Depth against cycle number in time-multiplexed silicon etching: margin comments

A trench of width w, whose etch rate falls with its depth z in proportion to 1/(1 + z/(wA_c)), reaches after N cycles the depth

z_N = wA_c [√(1 + 2Np₀/(wA_c)) − 1].   (1)

Here p₀ is the depth that one cycle would remove if the rate kept its value at z = 0, and A_c is the aspect ratio z/w at which the rate has fallen to half that value. The product wA_c is a length and is written L.

1. Beside "trench" and "cycle": the premises

The coordinate x points down the trench, with the mouth at x = 0 and the floor at x = z. Fluxes are numbers of particles per unit area and time, averaged over the cross-section. The net flux j counts as positive downward.

P1, geometry. The trench is a long slot with vertical walls, a flat floor and a constant width w. Etching starts from z = 0. The mask and the passivating film are given zero thickness; comment 12 gives the mask a finite one.

P2, cycle. Each cycle has three steps. The first deposits a passivating film. The second clears that film from the floor, whatever the depth, and leaves it on the walls. Neither removes silicon. The third etches the bare floor for a time t_e, the same in every cycle.

P3, supply. One neutral species does the etching. During the etch step it enters the mouth with a one-way flux Γ₀ that is independent of time, depth and width. Particles that leave through the mouth are lost to the trench.

P4, surfaces. The walls return every particle that strikes them. The floor consumes a fixed fraction s of the arriving particles, with 0 < s ≤ 4/5, and returns the rest. Removing one silicon atom takes ν particles, and the solid holds ρ atoms per unit volume.

P5, transport. The particles have number density n(x) and mean speed v̄. Their distribution of directions is independent of speed and linear in the cosine of the angle to the x axis. The net flux obeys Fick's law, j = −D dn/dx, with D = g w v̄. The pure number g is independent of position, depth and width.

P6, time scales. At each instant of an etch step, n(x) is the steady distribution for a floor held at its current depth.

2. Beside "arriving particles": the one-way fluxes

P3 and P4 refer to particles that cross a plane in one direction, whereas Fick's law gives the net flux. To connect the two, let μ be the cosine of the angle between a particle's velocity and the x axis. By P5 the number of particles per unit volume in the interval dμ is (n/2)(1 + bμ) dμ, where b measures the anisotropy. Each contributes on average v̄μ to the flux, so

j = ∫ v̄μ (n/2)(1 + bμ) dμ = nv̄b/3,

with μ running from −1 to 1. The same integral from 0 to 1 is the downward flux, nv̄/4 + nv̄b/6. The second term equals j/2. The upward flux is the downward flux less j, and therefore

Γ↓ = nv̄/4 + j/2,   Γ↑ = nv̄/4 − j/2.   (2)

3. Beside the denominator: why it is linear in z

The walls consume nothing (P4) and the distribution is steady (P6), so the same net flux passes through every cross-section. With j and D both independent of x, Fick's law integrates to

n(0) − n(z) = jz/D.   (3)

Call the downward flux at the floor Γ_b. Writing (2) at the mouth and at the floor gives

Γ₀ = n(0)v̄/4 + j/2,   Γ_b = n(z)v̄/4 + j/2.

On subtraction the terms j/2 cancel, and (3) turns what remains into Γ₀ − Γ_b = v̄jz/(4D). The net flux is what the floor consumes, j = sΓ_b. Substituting this and D = g w v̄ gives Γ₀ − Γ_b = Γ_b sz/(4gw), or

Γ_b = Γ₀/(1 + z/L),   L = wA_c,   A_c = 4g/s.   (4)

The denominator is linear in z because the density drop (3) is, and that step used the constancy of D and the absence of loss on the walls.

The limit on s in P4 comes from comment 2. The distribution of directions is non-negative if b ≤ 1. Since b = 3j/(nv̄) and n decreases downward, b is largest at the floor. There n(z)v̄/4 = Γ_b(1 − s/2), so b = 3s/(4 − 2s), which does not exceed 1 for s ≤ 4/5.

4. Beside A_c and p₀: what they are made of

With j = sΓ_b, equation (4) can be rearranged as

Γ₀/j = 1/s + z/(4gw).

The left side is the number of particles that must enter for one to be consumed. The first term on the right is set by the reaction at the floor and the second by transport along the trench. They are equal at z = L, that is, at the aspect ratio A_c. A more reactive floor lowers A_c, because it makes the first term smaller and the second overtakes it sooner.

In a time dt the floor consumes j dt particles per unit area, which remove j dt/ν atoms and hence a layer of thickness j dt/(νρ). During an etch step, therefore,

dz/dt = r₀/(1 + z/L),   r₀ = sΓ₀/(νρ).   (5)

The depth per cycle at zero aspect ratio is defined as p₀ = r₀t_e. Depth and width enter (5) through their ratio, so two trenches of equal aspect ratio etch at equal rates.

5. Beside N: how a whole number comes out of an integral

The rate (5) changes during each etch step, since the floor is moving. Multiplying (5) by 1 + z/L makes its left side the time derivative of

F(z) = z + z²/(2L).   (6)

Thus dF/dt = r₀ during an etch step. During the other two steps z is fixed (P2), and so is F. Let z_k be the depth at the end of cycle k. Integration over that cycle gives

F(z_k) − F(z_(k−1)) = r₀t_e = p₀.   (7)

Every cycle adds the same amount to F, although it adds a different amount to z. Summing (7) from k = 1 to N cancels all the intermediate values, and F(z₀) = F(0) = 0 leaves

z_N + z_N²/(2L) = Np₀.   (8)

No sum has been replaced by an integral here. Equation (8) therefore holds under P1 to P6 for every whole N, without any requirement that N be large or that p₀ be small compared with L.

6. Beside the square root: which root, and the way back

Multiply (8) by 2/L and add 1 to both sides. The left side becomes a square:

(1 + z_N/L)² = 1 + 2Np₀/L.   (9)

The depth is not negative, so 1 + z_N/L is the positive root of the right side. Subtracting 1 and multiplying by L = wA_c gives (1). Multiplying and dividing (1) by the sum of the square root and 1 gives the equivalent form

z_N = 2Np₀/[1 + √(1 + 2Np₀/L)].   (10)

For N ≥ 1 the denominator exceeds 2, so the depth is less than Np₀. It still grows without bound, because (8) assigns a finite cycle number to any depth z:

N(z) = (z/p₀)(1 + z/(2L)).   (11)

The first cycle at whose end the depth is at least z is the smallest whole number not below N(z). Dividing (11) by z gives

N/z = 1/p₀ + z/(2Lp₀).

A plot of N/z against z is thus a straight line. Its intercept is 1/p₀, and the intercept divided by twice the slope is L. The depths after two different numbers of cycles determine both parameters.

7. Beside "depth per cycle": the depth at which to evaluate it

Let Δ_k = z_k − z_(k−1) be the depth gained in cycle k. The difference of squares in (7) factorises, so that

Δ_k [1 + (z_k + z_(k−1))/(2L)] = p₀.

With z̄_k = (z_k + z_(k−1))/2 this reads

Δ_k = p₀/(1 + z̄_k/L).   (12)

The statement that the depth per cycle falls as p₀/(1 + z/(wA_c)) is therefore equivalent to (1) when z means the average of the depths before and after the cycle. In particular the first cycle removes less than p₀: equation (8) with N = 1 gives z₁ = p₀ − z₁²/(2L).

8. Beside the same words, read with the starting depth

Evaluating the depth per cycle at the start of each cycle defines a different sequence,

y₀ = 0,   y_(k+1) = y_k + δ_k,   δ_k = p₀/(1 + y_k/L).

Its distance from (1) can be bounded with the same function F. Expanding (6),

F(y_k + δ_k) − F(y_k) = δ_k(1 + y_k/L) + δ_k²/(2L) = p₀ + δ_k²/(2L).

Summing over k from 0 to N − 1 and using F(z_N) = Np₀ gives

F(y_N) − F(z_N) = Σ δ_k²/(2L).   (13)

The right side is positive and F is increasing, so y_N > z_N for N ≥ 1. Reading the rate at the starting depth overestimates the depth.

For an upper bound put ε = p₀/L and Q = 1 + z_N/L. Because y_k ≥ z_k, equation (9) gives δ_k² ≤ p₀²/(1 + 2kε). In the sum of 1/(1 + 2kε), the term k = 0 equals 1. Each later term is smaller than the integral of the same decreasing function over the preceding unit interval of k. The sum is therefore less than 1 + ln(1 + 2Nε)/(2ε), which by (9) equals 1 + (ln Q)/ε. The right side of (13) is then less than (p₀/2)(ε + ln Q).

The left side of (13) factorises into (y_N − z_N)[1 + (y_N + z_N)/(2L)], and the square bracket exceeds Q. Hence

0 < y_N − z_N < p₀(ε + ln Q)/(2Q).   (14)

The function (ln Q)/Q has its maximum 1/e at Q = e, where its derivative (1 − ln Q)/Q² changes sign, and ε/Q is less than ε. The two readings thus differ by less than p₀(ε + 1/e)/2, however many cycles are run.

9. Beside "linear" and "square-root": the two limits

From here on z stands for z_N. Define two lengths,

Z = Np₀,   S = √(2LNp₀).

The first is the depth that the initial rate would give. For 2Z/L < 1 the binomial series of the square root in (1) converges and yields

z = Z − Z²/(2L) + Z³/(2L²) − …

The leading term is linear in N and contains neither w nor A_c. By (8) the shortfall Z − z equals z²/(2L), so it is less than Z²/(2L) at every N ≥ 1.

For the opposite limit write (1) as z = √(S² + L²) − L. The identity √(S² + L²) − S = L²/[√(S² + L²) + S] then gives

0 < z − (S − L) < L²/(2S).   (15)

As N grows, z/S tends to 1, which is the square-root law. The difference S − z tends to L, however, so the pure law z ≈ S keeps an offset of one length L while its relative error vanishes.

Inserting L = 4gw/s and p₀ = sΓ₀t_e/(νρ) gives

S² = 8gwΓ₀Nt_e/(νρ).

The reaction probability s has cancelled. In the deep limit the leading term of the depth is fixed by the supply, the transport, the total etch time and the number of particles needed per unit volume of silicon.

10. Beside "crossover": where it lies and how wide it is

Let N take real values, as the accumulated etch time divided by t_e; by comment 5, equation (8) holds for these too. Put u = z/L. Differentiating (8) gives dz/dN = p₀/(1 + u), and (8) itself gives Np₀/z = 1 + u/2. The local exponent of the growth is therefore

m = d ln z/d ln N = (1 + u/2)/(1 + u) = 1/2 + 1/(2(1 + u)).   (16)

It falls steadily from 1 at u = 0 toward 1/2. It is midway between these values, at 3/4, when u = 1. This is the depth at which the rate has halved, and by (11) it is reached at

N_h = 3L/(2p₀).

The two limiting laws Z and S intersect a little later, at

N_× = 2L/p₀.

There both equal 2L, while (1) gives (√5 − 1)L, which is the fraction (√5 − 1)/2 of either.

The width of the crossover follows from two ratios. Equation (8) can be written either as Z = z(1 + u/2) or as S² = z² + 2Lz, so

z/Z = 1/(1 + u/2),   z/S = √(u/(u + 2)).

Choose a tolerance η between 0 and 1. Requiring each ratio in turn to be at least 1 − η gives

u ≤ 2η/(1 − η) for the linear law,
u ≥ 2(1 − η)²/(η(2 − η)) for the square-root law.   (17)

For small η these limits approach 2η and 1/η. The range of depths in which neither law meets the tolerance thus widens at both ends as the tolerance is tightened.

11. Beside w: the lag of a narrow trench

Vary Z and L together in (8). The result is (1 + u) dz − (u²/2) dL = dZ. Division by z(1 + u), with (16), gives

d ln z = m d ln Z + (1 − m) d ln L.

At fixed g, ν and ρ, the length Z is proportional to sΓ₀Nt_e and L is proportional to w/s. Hence

d ln z = m d ln(Γ₀Nt_e) + (1 − m) d ln w + (2m − 1) d ln s.   (18)

As the trench deepens, the sensitivity to its width rises from 0 toward 1/2. The sensitivity to the reaction probability, 2m − 1 = 1/(1 + u), falls from 1 toward 0.

Take two trenches of widths w₁ < w₂, etched together. They share p₀ and A_c, so (10) gives

z(w₂)/z(w₁) = [1 + √(1 + 2Z/(w₁A_c))]/[1 + √(1 + 2Z/(w₂A_c))].

This ratio starts at 1 and tends to √(w₂/w₁). It rises throughout: by (9) the wider trench has the smaller u at any N > 0, and by (16) it then has the larger exponent m. The square root of the width ratio is therefore an upper bound on the depth ratio.

12. Beside z = 0: a mask of finite thickness

Let the mask have a constant thickness h, with an opening of width w whose walls obey P4 and P5. Let z now be the depth in the silicon, so that the particles travel a distance h + z. Equation (5) becomes dz/dt = r₀/(1 + (h + z)/L). Dividing numerator and denominator by 1 + h/L restores the form of (5), with the constants

L′ = L + h,   p₀′ = p₀L/(L + h).

Comments 5 and 6 apply to these constants and give

z_N = √((L + h)² + 2LNp₀) − (L + h).   (19)

The mask lowers the initial depth per cycle and lengthens the crossover depth by the same factor, 1 + h/L. The product L′p₀′ equals Lp₀, so S is unchanged, and the offset in (15) grows from L to L + h. For a masked trench the straight line of comment 6 returns p₀′ and L′.

13. Beside the numbers: a capacitor trench

Take a trench of width w = 500 nm with p₀ = 0.1 µm and a mask of zero thickness. Assume a transport coefficient g = 0.5 and a reaction probability s = 0.2. Both are parameters of the model, and the figures that follow are the model's. The quantities Γ₀, t_e, ν and ρ need no separate values, since they enter through p₀.

Equation (4) gives A_c = 10 and L = 5 µm, so ε = 0.0200. The first cycle removes 99.0 nm. The rate has halved after N_h = 75 cycles, and the limiting laws intersect at N_× = 100. Equations (1), (12) and (16) give the following values.

N | Np₀ (µm) | z_N (µm) | z_N/w | Δ_N (nm) | m
10 | 1 | 0.916 | 1.83 | 85.1 | 0.923
75 | 7.50 | 5 | 10 | 50.1 | 0.750
100 | 10 | 6.18 | 12.4 | 44.8 | 0.724
200 | 20 | 10 | 20 | 33.4 | 0.667
600 | 60 | 20 | 40 | 20.0 | 0.600

Let the target depth be 20 µm, an aspect ratio of 40. By (11) it takes 600 cycles, against 200 at the initial rate. At that point the starting-depth reading of comment 8 overestimates the depth by less than 16.3 nm, according to (14). By (18), a small relative change in width produces 0.400 times that relative change in depth.

For a tolerance η = 0.1, equations (17) and (11) confine the linear law to N ≤ 12.3 and the square-root law to N ≥ 2244. The target lies between these limits. After its 600 cycles the linear law predicts 60 µm, the pure square-root law 24.5 µm and the square-root law with its offset, S − L, 19.5 µm, while equation (1) gives 20 µm.

The depth z_N from (1) is plotted against N on logarithmic axes, together with the limiting laws Z and S, for p₀ = 0.1 µm and L = 5 µm. It lies below both laws, which intersect at N_× = 100, and its slope m falls gradually from near 1 toward 1/2. Between the outer marks, at N = 12.3 and N = 2244, neither law meets the tolerance η = 0.1, so the crossover spans more than two decades in cycle number.

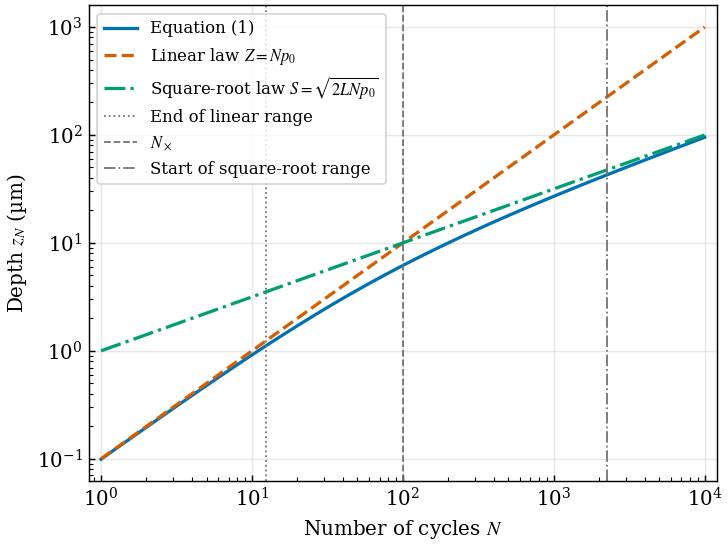

